# Divide-and-conquer density matrix with a common Fermi level

## 1. Premises

- There are $N$ real, localised basis functions, with a positive definite overlap matrix $S$.
- The Fock matrix $F$ is real, symmetric and held fixed: we treat one step of a self-consistent-field iteration.
- There are $N_e$ spin-restricted electrons, $0<N_e<2N$.
- Occupations are smeared at a temperature $T>0$ by $f(x)=1/(1+e^{x/k_BT})$.

The Roothaan equations $FC=SC\varepsilon$, $C^{\mathsf T}SC=1$, define the reference density matrix and its Fermi level $\mu$:

$$D_{mn}=\sum_i 2f(\varepsilon_i-\mu)\,C_{mi}C_{ni},\qquad \mathrm{Tr}(DS)=N_e. \tag{1}$$

The aim is to approximate $D$ without solving an eigenproblem of order $N$.

## 2. Partition of the density matrix

Divide the basis into disjoint **central regions**. Each central region and a **buffer** of surrounding functions form a subsystem $A$. Subsystems overlap, but each function $m$ is central in a single one, called $A(m)$. Define

$$p^A_{mn}=\begin{cases}1 & m,n\text{ both central in }A,\\ 1/2 & \text{one central, one in the buffer},\\ 0 & \text{otherwise.}\end{cases}$$

Let $\chi^A_m=1$ if $m$ is central in $A$, and $0$ if not. For $m,n$ both in $A$, $p^A_{mn}=(\chi^A_m+\chi^A_n)/2$. Hence $\sum_A p^A_{mn}$ receives $1/2$ if $n$ lies in $A(m)$, and another $1/2$ if $m$ lies in $A(n)$. When both hold, the weights sum to one and $D_{mn}=\sum_A p^A_{mn}D_{mn}$ is an identity.

The approximation replaces $D$ in term $A$ by a local matrix. Take the blocks $F^A$, $S^A$ of the functions in $A$ and solve

$$F^AC^A=S^AC^A\varepsilon^A,\qquad (C^A)^{\mathsf T}S^AC^A=1. \tag{2}$$

Equation (1) fills all orbitals up to one level, so we fill all subsystems up to one level $\varepsilon_F$:

$$D^A_{mn}=\sum_i 2f(\varepsilon^A_i-\varepsilon_F)\,C^A_{mi}C^A_{ni},$$

with $D^A_{mn}=0$ if $m$ or $n$ lies outside $A$. The divide-and-conquer density matrix is

$$\boxed{D^{\rm DC}_{mn}=\sum_A p^A_{mn}\sum_i 2f(\varepsilon^A_i-\varepsilon_F)\,C^A_{mi}C^A_{ni}} \tag{3}$$

Inserting the weights gives the equivalent form

$$D^{\rm DC}_{mn}=\tfrac12\left[D^{A(m)}_{mn}+D^{A(n)}_{mn}\right]. \tag{4}$$

So $D^{\rm DC}$ is symmetric. If every subsystem contains the whole basis and $\varepsilon_F=\mu$, it equals $D$.

## 3. The common Fermi level

Fix $\varepsilon_F$ by $\mathrm{Tr}(D^{\rm DC}S)=N_e$. Multiply (3) by $S_{nm}$ and sum over $m,n$. Since $S$ is symmetric, the terms with $\chi^A_m/2$ and $\chi^A_n/2$ are equal, and

$$\boxed{\mathcal N(\varepsilon_F)\equiv\sum_A\sum_i 2f(\varepsilon^A_i-\varepsilon_F)\,q^A_i=N_e} \tag{5}$$

$$q^A_i=\sum_{m\ \text{central in}\ A}C^A_{mi}\,(S^AC^A)_{mi}.$$

The weight $q^A_i$ is the Mulliken population of orbital $i$ on the central region. It does not depend on $\varepsilon_F$, so (5) is one scalar equation, solved without further diagonalisation.

**Existence.** The normalisation in (2) gives $C^A(C^A)^{\mathsf T}S^A=1$. Thus $\sum_i q^A_i$ is the number of central functions of $A$, and $\sum_A\sum_i q^A_i=N$. The continuous function $\mathcal N$ tends to $0$ for $\varepsilon_F\to-\infty$ and to $2N$ for $\varepsilon_F\to+\infty$. By the intermediate value theorem (5) has a root.

**Uniqueness.** With $f^A_i=f(\varepsilon^A_i-\varepsilon_F)$,

$$\frac{d\mathcal N}{d\varepsilon_F}=\frac{2}{k_BT}\sum_A\sum_i q^A_i\,f^A_i\,(1-f^A_i).$$

This is positive if all $q^A_i\ge0$, and the root is then unique. The condition holds for $S=1$, where $q^A_i$ is a sum of squares.

## 4. Cost

Let every subsystem have $n_c$ central and $n_b$ buffer functions, with $n_b$ independent of $n_c$ and $N$. Count $n^3$ units for an eigenproblem of order $n$. The $N/n_c$ diagonalisations cost

$$K=\frac{N}{n_c}(n_c+n_b)^3,$$

which is linear in $N$. Treating $n_c$ as continuous,

$$\frac{dK}{dn_c}=\frac{N(n_c+n_b)^2(2n_c-n_b)}{n_c^2}.$$

The derivative changes sign once, from negative to positive. Therefore

$$\boxed{n_c=\frac{n_b}{2},\qquad K_{\min}=\frac{27}{4}Nn_b^2} \tag{6}$$

This is below the cost $N^3$ of the full problem when $N>\tfrac{3\sqrt3}{2}\,n_b$.

## 5. Error against buffer radius

Add three premises.

- The basis is orthonormal, $S=1$, so that $D=2f(F-\mu)$ as a matrix function.
- A *step* joins two functions with $F_{mn}\ne0$. A buffer of radius $b\ge1$ contains every non-central function within $b$ steps of the central region.
- The spectrum of $F$ lies in an interval of half-width $W$ independent of $N$. By the Rayleigh–Ritz principle the spectra of all $F^A$ lie in it too.

First compare $D^{\rm DC}$ and $D$ at the same level, $\varepsilon_F=\mu$.

### Reduction to polynomial approximation

The element $(F^k)_{mn}$ is a sum over walks of $k$ steps from $m$ to $n$. If $m$ is central in $A$ and $k\le b$, no walk leaves $A$. So for any polynomial $P$ of degree at most $b$,

$$P(F)_{mn}=P(F^A)_{mn},$$

with both sides zero for $n$ outside $A$.

Let $E_b$ be the smallest maximum error with which such a polynomial approximates $f(\varepsilon-\mu)$ on the spectra of $F$ and all $F^A$. Subtract the best $2P$ from both $D$ and $D^A$. Each remainder has spectral norm at most $2E_b$, and no element of a matrix exceeds that norm. With (4), for all $m,n$,

$$|D^{\rm DC}_{mn}-D_{mn}|\le4E_b. \tag{7}$$

To bound $E_b$ use **Bernstein's theorem**. Let a function be analytic, with modulus at most $M$, on and inside the ellipse whose foci are the ends of an interval of half-width $W$ and whose semi-axes are $W\cosh\kappa$ and $W\sinh\kappa$. Then its Chebyshev series, cut at degree $b$, errs on the interval by at most $2Me^{-\kappa b}/(e^\kappa-1)$.

### Decay set by smearing

The poles of $f(x)$ are $x=\pm i(2l+1)\pi k_BT$, $l=0,1,\dots$ The ellipse avoids them if $W\sinh\kappa<\pi k_BT$. Hence, with or without a gap,

$$E_b\le\text{const}\cdot e^{-\kappa b}\quad\text{for each }0<\kappa<\kappa_T=\operatorname{arsinh}\frac{\pi k_BT}{W}. \tag{8}$$

### Decay set by a gap

Suppose that all eigenvalues of $F$ **and of every $F^A$** satisfy $g\le|\varepsilon-\mu|\le\Lambda$, with $0<g<\Lambda$ independent of $b$ and $N$. With $x=\varepsilon-\mu$ write

$$f(x)=\tfrac12-\tfrac12\,x\,\varphi(x^2),\qquad \varphi(y)=\frac{\tanh(\sqrt y/2k_BT)}{\sqrt y}.$$

Approximate $\varphi$ on $[g^2,\Lambda^2]$, using the ellipse of parameter $2\kappa$. It stays in $\operatorname{Re}y>0$, where $\varphi$ is analytic, if

$$\cosh2\kappa<\frac{\Lambda^2+g^2}{\Lambda^2-g^2},\quad\text{that is,}\quad\kappa<\operatorname{artanh}\frac g\Lambda.$$

There the argument $u+iv$ of the hyperbolic tangent has $|v|<u$, and

$$|\tanh(u+iv)|^2=\frac{\cosh2u-\cos2v}{\cosh2u+\cos2v}.$$

This is at most $1$ for $|v|\le\pi/4$, and at most $\coth^2u<\coth^2(\pi/4)$ otherwise. So $M$ can be chosen independent of $T$. Degree $\lfloor(b-1)/2\rfloor$ in $y$ gives degree at most $b$ in $x$, and therefore

$$\boxed{E_b\le\text{const}\cdot e^{-\kappa b}\quad\text{for each }0<\kappa<\kappa_g=\operatorname{artanh}\frac g\Lambda} \tag{9}$$

with a constant independent of $T$. By (7), the error of a gapped system falls exponentially with the buffer radius.

### Shift of the Fermi level

Now move the level from $\mu$ to the root $\varepsilon_F$ of (5). Since $f$ is monotonic, the changes $X^A$ of the matrices $D^A$ are semidefinite, all with the same sign. Their central diagonal elements add up to the error of the electron count at $\mu$, so by (7)

$$\sum_m|X^{A(m)}_{mm}|\le4NE_b.$$

The mean absolute error of the populations $D^{\rm DC}_{mm}$ is thus at most $8E_b$. Semidefiniteness also gives $|X^A_{mn}|^2\le X^A_{mm}X^A_{nn}\le2|X^A_{mm}|$. By the Cauchy–Schwarz inequality, the mean over $m$ of $\max_n|X^{A(m)}_{mn}|$ is at most $\sqrt{8E_b}$. Both bounds fall exponentially with $b$.

## 6. Illustration: a model sodium chain

Take an infinite chain with one orthonormal 3s function and one electron per atom. Set $F_{mm}=0$, $F_{m,m\pm1}=-t$, and all other elements to zero. Assume a hopping energy $t$ of 1 eV and a spacing $a$ of 0.35 nm; all results are the model's. The smearing $k_BT$ is 0.1 eV.

**Reference.** The band $\varepsilon(k)=-2t\cos k$ has $W=2t$ and no gap. Since $f(x)+f(-x)=1$, half filling gives $\mu=0$. Then

$$d(r)\equiv D_{m,m+r}=\frac1\pi\int_{-\pi}^{\pi}e^{ikr}f(-2t\cos k)\,dk,$$

with $d(0)=1$ and $d(-r)=d(r)$. For $r\ge1$ close the contour in the upper half-plane; the vertical sides cancel by periodicity. The poles are $k=\pm\pi/2+i\kappa_l$, with $\sinh\kappa_l=(2l+1)\pi k_BT/2t$. There $f$ has the residues $\mp k_BT/(2t\cosh\kappa_l)$, so

$$d(r)=\frac{2k_BT}{t}\sin\frac{\pi r}{2}\sum_{l=0}^\infty\frac{e^{-\kappa_lr}}{\cosh\kappa_l}. \tag{10}$$

The slowest rate is $\kappa_0=\kappa_T$, here 0.156 per site. The decay length $a/\kappa_T$ is 2.24 nm. The bond element $d(1)$ is 0.6340.

**Subsystems.** A buffer of $b$ sites on each side gives $n_b=2b$. By (6) we choose $n_c=b$, so a subsystem has $L=3b$ sites and the cost per site is $27b^2$. Take $b$ even. The solutions of (2) are

$$\varepsilon^A_j=-2t\cos\theta_j,\qquad C^A_{mj}=\sqrt{\frac2{L+1}}\,\sin m\theta_j,\qquad\theta_j=\frac{j\pi}{L+1},$$

with $m,j=1,\dots,L$. Try $\varepsilon_F=0$. Write the product of sines in $D^A_{mn}$ as a difference of cosines, and insert $2f(-2t\cos\theta)=\sum_r d(r)e^{-ir\theta}$. The sum over $j$ extends to $2(L+1)$ equally spaced angles, which selects $r$ modulo $2(L+1)$:

$$D^A_{mn}=\sum_{s=-\infty}^{\infty}\Big[d\big(m-n+2s(L+1)\big)-d\big(m+n+2s(L+1)\big)\Big]. \tag{11}$$

By (10), $d$ vanishes at even $r\ne0$, so $D^A_{mm}=1$. Hence $\varepsilon_F=0$ is the unique root of (5).

**Two errors.**

1. Second-neighbour central regions lie outside each other's subsystems. Their closest sites are $b+1$ steps apart, and (3) drops this element. All terms of the sum in (10) are positive, so
$$|d(b+1)|>\frac{2k_BT}{t\cosh\kappa_T}\,e^{-\kappa_T(b+1)}. \tag{12}$$
The limiting rate $\kappa_T$ in (8) therefore cannot be improved for this chain.

2. For the bond joining adjacent central regions, (4) and mirror symmetry give $D^{\rm DC}=D^A_{b,b+1}$. By (11) its error $\delta_b=D^A_{b,b+1}-d(1)$ has the leading term $-d(2b+1)$, which decays at the rate $2\kappa_T$.

The table takes the dropped element from (10) and $\delta_b$ from the subsystem orbitals.

| $b$ | radius $ba$ (nm) | cost per site | $\lvert d(b+1)\rvert$ | $\delta_b$ |
|---|---|---|---|---|
| 10 | 3.50 | 2700 | 0.0366 | −0.00773 |
| 20 | 7 | 10800 | 0.00741 | −3.24 × 10⁻⁴ |
| 30 | 10.5 | 24300 | 0.00155 | −1.42 × 10⁻⁵ |
| 40 | 14 | 43200 | 3.24 × 10⁻⁴ | −6.20 × 10⁻⁷ |

Between the last two rows the two errors decay at 0.156 and 0.313 per site, matching $\kappa_T$ and $2\kappa_T$.

**Buffer for a tolerance.** To bring the dropped element below a tolerance $\tau$ of 10⁻⁴, (12) requires

$$b>\frac1{\kappa_T}\ln\frac{2k_BT}{\tau\,t\cosh\kappa_T}-1.$$

The smallest even $b$ is 48, a radius of 16.8 nm, and the dropped element is then 9.26 × 10⁻⁵. At this radius (6) is cheaper than full diagonalisation for more than 249 atoms.

For $T\to0$ the integral for $d(r)$ gives $2\sin(\pi r/2)/(\pi r)$, a power law, and the same buffer drops an element of 0.0130. The exponential convergence in this gapless chain is thus set by the smearing.

The two errors that follow from (10) and (11) are plotted against the buffer $b$ for $t$ = 1 eV and $k_BT$ = 0.1 eV, as smooth curves through their values at even $b$. The dropped element decays at the rate $\kappa_T$ and is below the tolerance from $b$ = 48 on, while the leading term of the bond error decays twice as fast and follows the tabulated $|\delta_b|$, shown as points. For $T\to0$ the dropped element is $2/[\pi(b+1)]$ and stays far above the tolerance over the whole range.

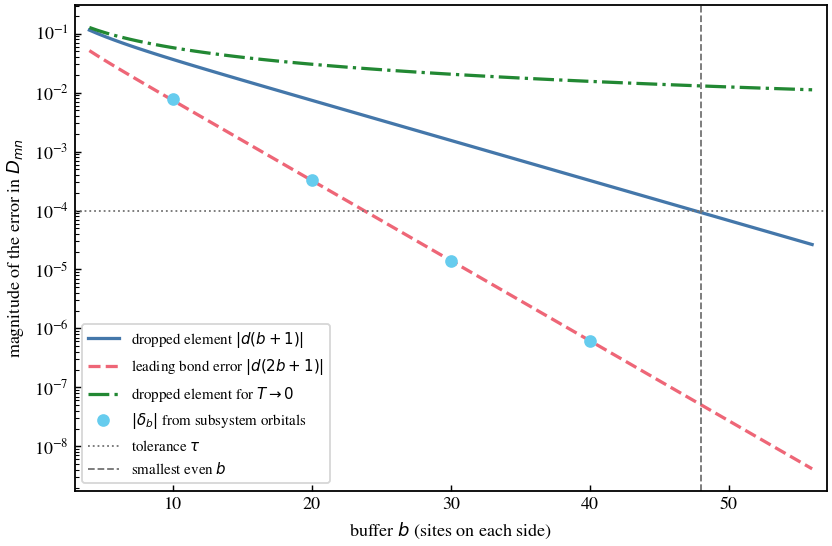

